# How the optical anisotropy of elliptical contact holes responds to a change

## The question

A square array of deep air holes in silicon dioxide is measured at a vacuum wavelength of 800 nm. The holes are slightly elliptical, with the long axis along $x$. Their ellipticity, defined as $e=(a-b)/(a+b)$ with semi-axes $a$ along $x$ and $b$ along $y$, is 3 percent.

**How does the in-plane anisotropy $\Delta\varepsilon=\varepsilon_x-\varepsilon_y$ respond, in sign and size, when one condition is changed?** The changes are:

1. the sample is turned about its normal;
2. the holes are widened along one axis;
3. the pitch is increased;
4. the holes are filled;
5. the permittivity of the oxide rises;
6. the wavelength is increased.

Each change starts again from the same initial state.

## Model and conventions

All permittivities are relative, real and positive. The oxide is a model host with an assumed permittivity $\varepsilon_h$ = 2.1, and the air in the holes has an assumed permittivity $\varepsilon_i$ = 1. The assumed mean semi-axis $(a+b)/2$ is 10 nm, the assumed pitch $p$ is 80 nm and the assumed hole depth $t$ is 600 nm. The numbers below belong to this model.

The semi-axes are then $a$ = 10.3 nm and $b$ = 9.70 nm, and the area fraction of the holes is

$$f=\frac{\pi ab}{p^2},$$

which gives 0.0490.

Three premises are used:

- **Quasi-static:** the field in the plane is found from electrostatics, as for a pitch small against the wavelength in the oxide. Here the ratio of the two lengths is 0.145.
- **Deep:** each hole is treated as an infinitely long cylinder, with the electric field perpendicular to its axis.
- **Dilute:** terms of order $f^2$ are dropped, so each hole responds as if it were alone in the average field.

A square lattice of circular holes has fourfold symmetry and therefore $\varepsilon_x=\varepsilon_y$. The anisotropy comes from the shape of the holes.

## The result to reason with

**Field in one hole.** Let a uniform field $E_0$ point along $x$. Use elliptic coordinates $x=c\cosh u\cos v$, $y=c\sinh u\sin v$, with the wall at $u=u_0$, so that $a=c\cosh u_0$ and $b=c\sinh u_0$. The potentials

$$\phi_\text{in}=-E_\text{in}x,\qquad \phi_\text{out}=-E_0x+A\,e^{-(u-u_0)}\cos v$$

satisfy Laplace's equation. At the wall, continuity of the potential and of the normal displacement requires

$$E_\text{in}a+A=E_0a,\qquad \varepsilon_i bE_\text{in}=\varepsilon_h(bE_0+A).$$

Eliminating $A$ gives

$$\frac{E_\text{in}}{E_0}=\frac{\varepsilon_h(a+b)}{\varepsilon_h a+\varepsilon_i b}.$$

For a field along $y$, exchange $a$ and $b$.

**Average over the array.** The displacement divided by $\varepsilon_0$ is $\varepsilon_hE$ in the host and $\varepsilon_iE$ in the holes. Its average is thus $\varepsilon_h\langle E\rangle+f(\varepsilon_i-\varepsilon_h)E_\text{in}$. In the dilute limit $E_0$ is replaced by $\langle E\rangle$. With $a/(a+b)=(1+e)/2$ and $b/(a+b)=(1-e)/2$, and with the contrast

$$\beta=\frac{\varepsilon_i-\varepsilon_h}{\varepsilon_i+\varepsilon_h},$$

the two permittivities become

$$\varepsilon_x=\varepsilon_h+\frac{2f\varepsilon_h\beta}{1-e\beta},\qquad
\varepsilon_y=\varepsilon_h+\frac{2f\varepsilon_h\beta}{1+e\beta}.$$

Their difference is $4fe\varepsilon_h\beta^2/(1-e^2\beta^2)$. To first order in $e$,

$$\boxed{\Delta\varepsilon=4fe\,\varepsilon_h\left(\frac{\varepsilon_i-\varepsilon_h}{\varepsilon_i+\varepsilon_h}\right)^2}$$

In the initial state the first-order form gives $\Delta\varepsilon$ = 0.00156. Keeping the denominator raises this by a fraction 1.13 × 10⁻⁴.

**Why the sign is positive.** Elongation along $x$ weakens the effect of the wall charges on a field along $x$. In an air hole these charges strengthen the internal field, so $E_\text{in}$ is smaller along $x$ than along $y$. The hole then removes less permittivity along $x$. In a hole filled with a material of higher permittivity than the host, the charges weaken the internal field. Now $E_\text{in}$ is larger along $x$, and the hole adds more permittivity along $x$. Either way $\varepsilon_x>\varepsilon_y$, in agreement with the square of $\beta$.

For changes of geometry it helps to insert $f$ and $e$:

$$\Delta\varepsilon=\frac{4\pi}{p^2}\,\frac{ab(a-b)}{a+b}\,\varepsilon_h\beta^2.$$

## Change 1: turn the sample by 30 degrees

**Reasoning.** The axes $x$ and $y$ stay fixed in the instrument. A quarter turn exchanges the long and short axes of the holes and reverses the sign of $\Delta\varepsilon$. A half turn restores the initial state. A turn by less than 45 degrees should therefore lower $\Delta\varepsilon$ without reversing it.

**Calculation.** Rotating the permittivity tensor by an angle $\theta$ gives

$$\varepsilon_{xx}-\varepsilon_{yy}=\Delta\varepsilon\cos2\theta,\qquad
\varepsilon_{xy}=\tfrac12\Delta\varepsilon\sin2\theta.$$

The difference of the diagonal elements falls to 7.78 × 10⁻⁴, which is 0.500 of its initial value. An off-diagonal element of 6.74 × 10⁻⁴ appears. The principal permittivities have not changed.

## Change 2: widen the holes by 2 percent along one axis

**Reasoning, long axis.** Increasing $a$ at fixed $b$ makes the hole both larger and more elliptical, so $\Delta\varepsilon$ rises. The size follows mainly from the difference $a-b$, which is 0.600 nm. The added length is 0.206 nm, so the difference grows by 34.3 percent. This is the estimate for the rise of $\Delta\varepsilon$.

**Calculation, long axis.** The factor $ab(a-b)/(a+b)$ also contains the larger area and the larger sum of the axes. With all three included, $\Delta\varepsilon$ becomes 0.00211, a rise of 35.6 percent.

**Reasoning, short axis.** Increasing $b$ at fixed $a$ makes the hole larger but rounder. The two effects compete. The area grows by 2 percent, while the difference $a-b$ shrinks by 32.3 percent. The loss of ellipticity wins, and $\Delta\varepsilon$ falls.

**Calculation, short axis.** The new value is 0.00106, a fall of 31.6 percent.

For small changes, the logarithmic slopes explain both sizes:

$$\frac{\partial\ln\Delta\varepsilon}{\partial\ln a}=1+\frac{1-e^2}{2e},\qquad
\frac{\partial\ln\Delta\varepsilon}{\partial\ln b}=1-\frac{1-e^2}{2e}.$$

Their values are 17.7 and −15.7. The small $e$ in the denominator turns a small relative change of one axis into a larger relative change of the anisotropy.

## Change 3: increase the pitch by 10 percent

**Reasoning.** The holes keep their size and shape, so $e$ and $\beta$ stay fixed. Each hole now shares a larger cell, and $f$ falls as $1/p^2$. The anisotropy keeps its sign and falls. Twice the relative change of the pitch gives a linear estimate of 20 percent.

**Calculation.** The new value is 0.00129, a fall of 17.4 percent. The linear estimate is larger because it leaves out the curvature of $1/p^2$.

## Change 4: fill the holes

**Reasoning.** Raise $\varepsilon_i$ from the value of air. The contrast first shrinks, and $\Delta\varepsilon$ falls. At $\varepsilon_i=\varepsilon_h$ the holes are optically absent and $\Delta\varepsilon=0$. Beyond this point $\beta$ is positive and grows with $\varepsilon_i$, so $\Delta\varepsilon$ rises again with its original sign.

There is a mirror value at which the initial anisotropy returns. Replacing $\varepsilon_i$ by $\varepsilon_h^2/\varepsilon_i$ changes $\beta$ to $-\beta$ and leaves $\beta^2$ as it was. For air holes in the model oxide this value is 4.41.

**Calculation.** Take two model fillings with assumed permittivities 1.5 and 4. The first lies between air and the host. The second lies between the host and the mirror value, so it must give a positive anisotropy smaller than that of air.

| Filling permittivity | $\beta$ | $\Delta\varepsilon$ | Mean shift $2f\varepsilon_h\beta$ |
|---|---|---|---|
| 1 (air) | −0.355 | 0.00156 | −0.0731 |
| 1.5 | −0.167 | 3.43 × 10⁻⁴ | −0.0343 |
| 4 | 0.311 | 0.00120 | 0.0642 |

The last column is the shift of $(\varepsilon_x+\varepsilon_y)/2$ from $\varepsilon_h$, to first order in $e$. It is odd in $\beta$ and changes sign at the match, whereas the anisotropy is even in $\beta$. The sign of the mean shift thus tells whether the filling lies below or above the host, and the sign of $\Delta\varepsilon$ tells which axis of the hole is longer.

The anisotropy touches zero at the match $\varepsilon_i=\varepsilon_h$ without changing sign, and it regains its air value at the mirror permittivity 4.41. The curve is the boxed first-order result against the filling permittivity, with $\varepsilon_h$ = 2.1, an ellipticity of 3 percent and $f$ = 0.0490 held fixed.

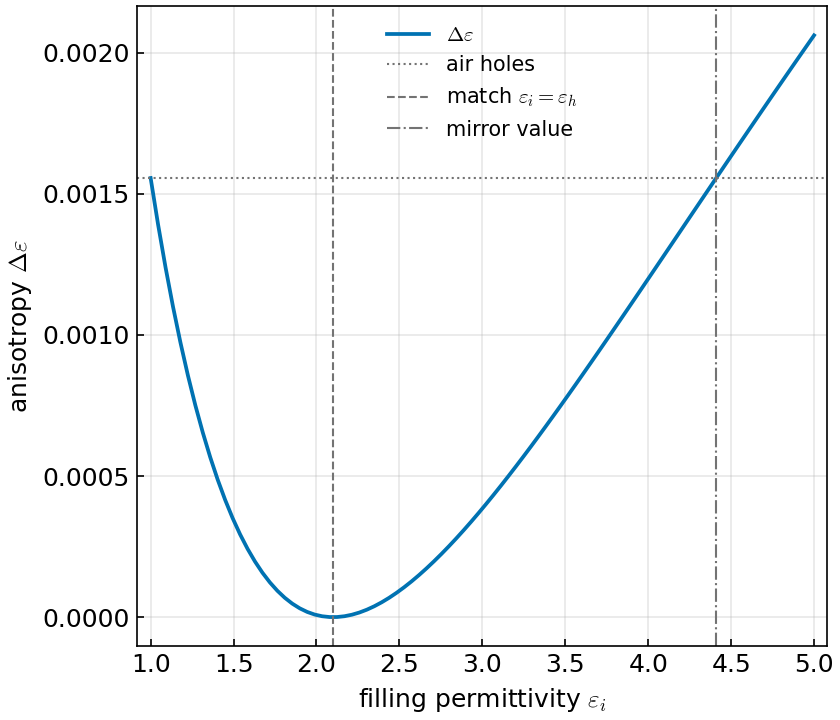

## Change 5: raise the oxide permittivity by 5 percent

**Reasoning.** The prefactor $\varepsilon_h$ rises. With air in the holes, $|\beta|=1-2\varepsilon_i/(\varepsilon_h+\varepsilon_i)$ rises as well. Both factors act in the same direction, so $\Delta\varepsilon$ grows by more than the relative change of $\varepsilon_h$. The logarithmic slope is

$$\frac{\partial\ln\Delta\varepsilon}{\partial\ln\varepsilon_h}=1+\frac{4\varepsilon_h\varepsilon_i}{\varepsilon_h^2-\varepsilon_i^2},$$

which equals 3.46. The linear estimate is a rise of 17.3 percent.

**Calculation.** The boxed formula with the new host permittivity gives 0.00183, a rise of 17.9 percent.

## Change 6: increase the wavelength to 1200 nm

**Reasoning.** Hold both permittivities at their assumed values. The wavelength does not occur in the quasi-static result, so $\Delta\varepsilon$ stays the same. What changes is the phase difference between waves polarised along $x$ and $y$. At normal incidence, a single pass through the hole layer gives

$$\Gamma=\frac{2\pi t}{\lambda}\left(\sqrt{\varepsilon_x}-\sqrt{\varepsilon_y}\right).$$

A positive $\Gamma$ means that the wave polarised along $x$ gathers the larger phase. It keeps its sign and falls as $1/\lambda$.

**Calculation.** The phase difference falls from 0.148 degrees to 0.0984 degrees. The ratio is 0.667, the inverse ratio of the wavelengths.

## The responses side by side

| Change | Response of $\Delta\varepsilon$ | New value |
|---|---|---|
| Turn by 30 degrees | falls, in instrument axes | 7.78 × 10⁻⁴ |
| Long axis +2 percent | rises | 0.00211 |
| Short axis +2 percent | falls | 0.00106 |
| Pitch +10 percent | falls | 0.00129 |
| Filling permittivity 1.5 | falls | 3.43 × 10⁻⁴ |
| Filling permittivity 4 | falls, same sign | 0.00120 |
| Oxide permittivity +5 percent | rises | 0.00183 |
| Wavelength 1200 nm | unchanged; $\Gamma$ falls | 0.00156 |